\noindent\textbf{Student.} The claim is that a first-order bandgap reference, trimmed to zero slope at a temperature $T_0$, has the output
\begin{equation}\label{eq:claim}
V_{\mathrm{ref}}(T)=V_{G0}+(\eta-\alpha)\frac{kT}{q}\left[1+\ln\frac{T_0}{T}\right],
\end{equation}
provided that the saturation current varies as $T^{\eta}e^{-qV_{G0}/kT}$ and the collector current as $T^{\alpha}$. Why should a circuit built to cancel the temperature dependence leave a logarithm behind? And in a SiGe heterojunction bipolar transistor at 77~K, where emitter and base have different gaps, which gap is $qV_{G0}$?

\medskip\noindent\textbf{Lecturer.} One site with two levels answers both questions. Let $q>0$ be the elementary charge, $k$ Boltzmann's constant and $T$ the absolute temperature, and take an npn transistor. Its base is a single site with a conduction level $E_c$ and a valence level $E_v$, each containing $g$ states. Their separation is constant:
\begin{equation}\label{eq:gap}
E_c-E_v=qV_{G0},\qquad V_{G0}=V_h-V_{\mathrm{Ge}}.
\end{equation}
Here $qV_h$ is an assumed host gap and $qV_{\mathrm{Ge}}$ an assumed reduction that represents the germanium. The emitter is an electron reservoir with Fermi level $F_E$. The base holds a fixed mean number $P$ of holes with Fermi level $F_B$, and $qV_{BE}=F_E-F_B$. Both levels obey Boltzmann statistics. There is no recombination and no series resistance, and the collector absorbs electrons without returning any.

Call $N_E$ the number of electrons the site would hold in equilibrium with the emitter. Then $N_E=g\,e^{(F_E-E_c)/kT}$ and $P=g\,e^{(E_v-F_B)/kT}$, and their product is
\begin{equation}\label{eq:product}
N_EP=g^2\exp\frac{q(V_{BE}-V_{G0})}{kT}.
\end{equation}

\medskip\noindent\textbf{Student.} That fixes populations, but the claim is about a current. Where does the current come from?

\medskip\noindent\textbf{Lecturer.} Let an electron leave the site to each side at a rate $\Gamma$. Detailed balance fixes the injection from the emitter at $\Gamma N_E$, so the mean electron number $N$ on the site obeys
\begin{equation}\label{eq:rate}
\frac{dN}{dt}=\Gamma(N_E-N)-\Gamma N .
\end{equation}
In the steady state $N=N_E/2$, and the collector current is $I_C=q\Gamma N=q\Gamma N_E/2$. Take $\Gamma=\Gamma_0T/T_0$ and insert $N_E$ from \eqref{eq:product}:
\begin{equation}\label{eq:current}
I_C=I_S\,e^{qV_{BE}/kT},\qquad
I_S=I_*\frac{T}{T_0}\,e^{-qV_{G0}/kT},\qquad
I_*=\frac{q\Gamma_0g^2}{2P}.
\end{equation}
This is the required form, with $\eta=1$. The emitter entered through $F_E$ and its gap did not enter at all, so $qV_{G0}$ is the gap of the base.

\medskip\noindent\textbf{Student.} You put $\Gamma\propto T$ in by hand, and you shrank the base to a point. What ties that rate to a base of finite width?

\medskip\noindent\textbf{Lecturer.} Take a uniform, field-free base of width $W$ with electron mobility $\mu_n$ and, by the Einstein relation, diffusion constant $D=\mu_nkT/q$. Without recombination the steady electron density falls linearly from its value at the emitter edge to zero at the collector. If $N_E$ is the edge density times the base volume, the base stores $N_E/2$ electrons and carries the current $qDN_E/W^2$. The single site reproduces both when
\begin{equation}\label{eq:diffusion}
\Gamma=\frac{2D}{W^2}=\frac{2\mu_nkT}{qW^2}.
\end{equation}
So $\Gamma\propto T$ is the premise of a constant mobility.

\medskip\noindent\textbf{Student.} Then you have a transistor. How does it become a reference?

\medskip\noindent\textbf{Lecturer.} Bias it with $I_C=I_0(T/T_0)^{\alpha}$ and abbreviate $L=\ln(I_*/I_0)$ and $\nu=\eta-\alpha$; for our site $\nu=1-\alpha$. Solving \eqref{eq:current} for the voltage gives
\begin{equation}\label{eq:vbe}
V_{BE}=V_{G0}-\frac{kT}{q}\left[L+\nu\ln\frac{T}{T_0}\right].
\end{equation}
Pass an equal current through $n>1$ parallel copies of the transistor at the same temperature. Each copy carries $I_C/n$, so their base--emitter voltage is lower by $\Delta V=(kT/q)\ln n$. An ideal summing stage with a temperature-independent gain $G$ forms
\begin{equation}\label{eq:sum}
V_{\mathrm{ref}}=V_{BE}+G\,\Delta V
=V_{G0}+\frac{kT}{q}\left[G\ln n-L-\nu\ln\frac{T}{T_0}\right].
\end{equation}
Its slope is
\begin{equation}\label{eq:slope}
\frac{dV_{\mathrm{ref}}}{dT}=\frac{k}{q}\left[G\ln n-L-\nu-\nu\ln\frac{T}{T_0}\right],
\end{equation}
which vanishes at $T_0$ for
\begin{equation}\label{eq:gain}
G=\frac{L+\nu}{\ln n}.
\end{equation}
Put this gain into \eqref{eq:sum}. The bracket becomes $\nu[1+\ln(T_0/T)]$, and you have \eqref{eq:claim} with $\eta=1$, without any expansion in $T-T_0$. The state count, the hole number, the rate $\Gamma_0$ and the current $I_0$ sit in $L$, so they set the gain and drop out of the trimmed output.

\medskip\noindent\textbf{Student.} Why not choose a cleverer gain and remove the logarithm too?

\medskip\noindent\textbf{Lecturer.} The gain multiplies a term linear in $T$. Differentiate \eqref{eq:slope} once more and $G$ is gone:
\begin{equation}\label{eq:curvature}
\frac{d^2V_{\mathrm{ref}}}{dT^2}=-\nu\,\frac{k}{qT}.
\end{equation}
For $\nu\neq0$, changing the gain by $\Delta G$ gives \eqref{eq:claim} again, with $T_0$ replaced by
\begin{equation}\label{eq:shift}
T_0'=T_0\exp\frac{\Delta G\,\ln n}{\nu}.
\end{equation}
You move the stationary point and keep the curvature. With the gain \eqref{eq:gain} and $x=T/T_0$, the value at the trim point and the departure from it are
\begin{equation}\label{eq:bow}
V_{\mathrm{ref}}(T_0)=V_{G0}+\nu\frac{kT_0}{q},\qquad
V_{\mathrm{ref}}(T)-V_{\mathrm{ref}}(T_0)=-\nu\frac{kT_0}{q}f(x),
\end{equation}
where $f(x)=x\ln x-x+1$. Since $f(1)=f'(1)=0$ and $f''=1/x>0$, the function $f$ is positive for $x\neq1$. For $\nu>0$ the output therefore has its maximum at $T_0$, and that maximum lies above $V_{G0}$.

\medskip\noindent\textbf{Student.} But with $\alpha=1$ your site has $\nu=0$, and the output is $V_{G0}$ at every temperature. Has the model lost the effect it was meant to show?

\medskip\noindent\textbf{Lecturer.} That case locates the effect. Rewrite \eqref{eq:product} as
\begin{equation}\label{eq:populations}
V_{BE}=V_{G0}-\frac{kT}{q}\ln\frac{g^2}{N_EP},\qquad N_E=\frac{2I_C}{q\Gamma}\propto T^{\alpha-1}.
\end{equation}
For $\alpha=1$ the current and the escape rate grow together, so the occupations $N_E/g$ and $P/g$ stay fixed. Then $V_{BE}$ is a straight line with intercept $V_{G0}$, and $G\,\Delta V$ cancels its slope at all temperatures. For $\alpha=0$ a faster escape carries the same current with fewer electrons, and $N_E$ falls as $1/T$. The logarithm in \eqref{eq:claim} is the logarithm of that changing occupation.

\medskip\noindent\textbf{Student.} Then take $\alpha=0$ and give me numbers at $T_0=77$~K. Are the occupations small, as your Boltzmann statistics requires?

\medskip\noindent\textbf{Lecturer.} Assume $V_h=1.2$~V, $V_{\mathrm{Ge}}=0.1$~V, $g=500000$, $P=5000$ and $\Gamma_0=1$~ps$^{-1}$. These are model parameters, and the results belong to the model, not to a measured SiGe device. Choose $I_0=5$~$\mu$A, $n=8$ and a window of $\pm20$~K about $T_0$.

The hole occupation is $P/g=1.0$\,\%. The electron number is largest at the cold end, where $N_E/g=0.017$\,\% and $N_E/P=1.7$\,\%. Both levels are thus sparsely occupied, and the injected electrons are few beside the holes.

The parameters give $V_{G0}=1.10$~V, $I_*=4.01$~A and $L=13.59$, so the gain is $G=7.018$. With $kT_0/q=6.635$~mV, the output at the trim point is $1.1066$~V and its curvature is $-1.12$~$\mu$V/K$^2$. In the table $V_{BE}$ comes from the populations in \eqref{eq:populations}. Its sum with $G\,\Delta V$ stands beside the general formula \eqref{eq:claim} for $\eta=1$, $\alpha=0$, and the last column is the departure from $V_{\mathrm{ref}}(T_0)$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $V_{BE}$ (mV) & $G\,\Delta V$ (mV) & Sum (mV) & Eq.~\eqref{eq:claim} (mV) & Departure ($\mu$V)\\
\hline
57 & 1034.707 & 71.683 & 1106.389 & 1106.389 & $-246.2$\\
67 & 1022.318 & 84.259 & 1106.577 & 1106.577 & $-58.5$\\
77 & 1009.801 & 96.834 & 1106.635 & 1106.635 & $0$\\
87 & 997.171 & 109.410 & 1106.582 & 1106.582 & $-53.7$\\
97 & 984.442 & 121.986 & 1106.429 & 1106.429 & $-206.6$\\
\hline
\end{tabular}
\end{center}

A parabola with the curvature at $T_0$ would drop by $223.8$~$\mu$V at both ends. The output drops more at the cold end and less at the warm end, because the magnitude of \eqref{eq:curvature} grows as $T$ falls. By \eqref{eq:shift}, a gain too high by 1\,\% moves the maximum to $89.1$~K.

\medskip\noindent\textbf{Student.} The whole correction carries a factor $kT/q$. Surely a cold reference is then flatter than a warm one?

\medskip\noindent\textbf{Lecturer.} Its offset from $V_{G0}$ is smaller, but its curvature is larger. Trim the same model at 300~K instead. The offset $\nu kT/q$ at the trim point rises from $6.64$~mV to $25.9$~mV, while the curvature there falls in magnitude by the factor $3.90$. At 20~K below the trim point the warm reference has dropped by $58.8$~$\mu$V and the cold one by $246.2$~$\mu$V. The same interval in kelvin spans a wider range of $x$ when $T_0$ is low.

\medskip\noindent\textbf{Student.} Two levels are still not two bands, and you froze both the mobility and the gap. How much survives in the general statement?

\medskip\noindent\textbf{Lecturer.} Any device with $I_C=I_Se^{qV_{BE}/kT}$ and $I_S=I_*(T/T_0)^{\eta}e^{-qV_{G0}/kT}$ obeys \eqref{eq:vbe} with $\nu=\eta-\alpha$. The steps from there to \eqref{eq:bow} did not use the value of $\eta$, so they prove \eqref{eq:claim} in general. What remains is to find $\eta$.

For a three-dimensional parabolic band the density of states grows as $\sqrt{\varepsilon}$, with $\varepsilon$ the energy measured from the edge into the band. Under Boltzmann statistics $g$ is then replaced by a thermal count
\begin{equation}\label{eq:bands}
g(T)\propto\int_0^{\infty}\sqrt{\varepsilon}\,e^{-\varepsilon/kT}\,d\varepsilon=\frac{\sqrt{\pi}}{2}(kT)^{3/2}.
\end{equation}
The two bands contribute $T^3$ to $I_S$. A mobility $\mu_n\propto T^{-m}$ makes $\Gamma\propto T^{1-m}$ by \eqref{eq:diffusion}, so at fixed $P$
\begin{equation}\label{eq:eta}
\eta=4-m.
\end{equation}
A gap $qV_{G0}-bT$ with constant $b$ multiplies $I_*$ by $e^{b/k}$. That changes $L$ and the gain but leaves \eqref{eq:claim} intact, with $V_{G0}$ now the intercept of the linear gap law at $T=0$.

For numbers, keep the previous values of $g$ and $\Gamma$ at $T_0$, assume $m=0$ and $b=0$, and bias with $\alpha=1$. The two-level site was flat under this bias; the bands have $\nu=3$. The gain becomes $7.980$, the output at $T_0$ is $1.1199$~V and the curvature is $-3.36$~$\mu$V/K$^2$. Every departure in the table is multiplied by 3, so the drop at 57~K is $739$~$\mu$V. The shape $f(x)$ is the same as for the single site.

The departure $V_{\mathrm{ref}}(T)-V_{\mathrm{ref}}(T_0)$ in \eqref{eq:bow} is plotted against $T-T_0$ for the site with $\nu=1$, trimmed at 77~K or at 300~K, and for the bands with $\nu=3$, trimmed at 77~K; the horizontal line is the site with $\nu=0$. Every curve has zero slope at its trim point, but the bow deepens in proportion to $\nu$ and is steeper on the cold side. At the same $\nu$, the warm reference is flatter than the cold one over this window of $\pm20$~K.

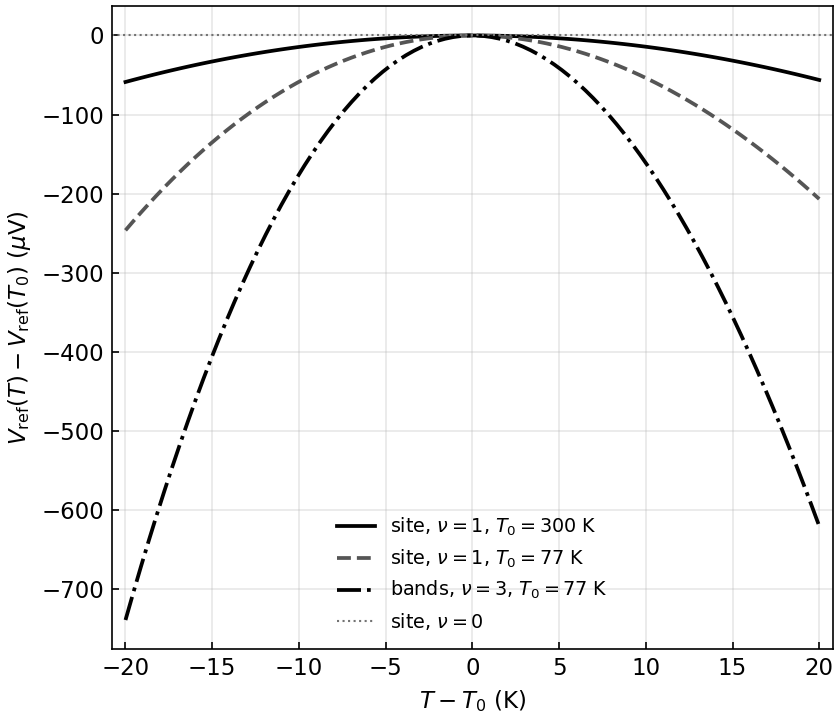

\medskip\noindent\textbf{Student.} You have also assumed that the germanium is uniform. If the gap varies across the base, can I absorb that in $V_{G0}$ and $\eta$?

\medskip\noindent\textbf{Lecturer.} Test it with two sites. Split the base into halves with gaps $q(V_{G0}\pm\delta)$ and equal hole densities, state densities and mobilities, and put $y=q\delta/kT$. Let $u=e^{(F-F_B)/kT}$, where the local electron Fermi level $F$ is taken to be continuous across the step. Then $u$ falls from $e^{qV_{BE}/kT}$ at the emitter to zero at the collector. Each half has width $W/2$, so it carries a current $2I_Se^{\mp y}$ times the drop of $u$ across it, where $I_S$ belongs to the uniform base. The currents are equal and the drops add:
\begin{equation}\label{eq:series}
e^{qV_{BE}/kT}=\frac{I_C}{2I_S}\left(e^{y}+e^{-y}\right)=\frac{I_C}{I_S}\cosh y .
\end{equation}
Thus $V_{BE}$ gains the term $(kT/q)\ln\cosh y$. Nulling the slope with a term proportional to $T$ leaves the output $V_{BE}-T\,dV_{BE}/dT$ at $T_0$. With $y_0=q\delta/kT_0$, the retrimmed reference has
\begin{equation}\label{eq:step}
V_{\mathrm{ref}}(T_0)=V_{G0}+\nu\frac{kT_0}{q}+\delta\tanh y_0,\qquad
\frac{d^2V_{\mathrm{ref}}}{dT^2}=-\frac{k}{qT}\left[\nu-\frac{y^2}{\cosh^2y}\right].
\end{equation}
By \eqref{eq:curvature}, the form \eqref{eq:claim} requires $T$ times the curvature to be constant. For $\delta\neq0$ the bracket in \eqref{eq:step} depends on temperature, so no constant $V_{G0}$ and $\eta$ reproduce it over an interval. For two-level sites with $\alpha=0$ and an assumed $\delta=10$~mV, the output at $T_0$ is $1.1157$~V and the curvature is $-0.666$~$\mu$V/K$^2$.

\medskip\noindent\textbf{Student.} That curvature is smaller in magnitude than before. Could a suitable step cancel it?

\medskip\noindent\textbf{Lecturer.} For $y>0$ the function $y^2/\cosh^2y$ peaks where $y\tanh y=1$, at $y=1.20$, and its value there is $0.439$. A single step between equal halves therefore cannot cancel the curvature for $\nu=1$ or $\nu=3$. At $\delta=0$ the saturation current is again one power of $T$ times one activation factor. With an exponential collector law, a power-law bias and a constant gain trimmed at $T_0$, the output is then \eqref{eq:claim} and its curvature is $-(\eta-\alpha)k/qT$.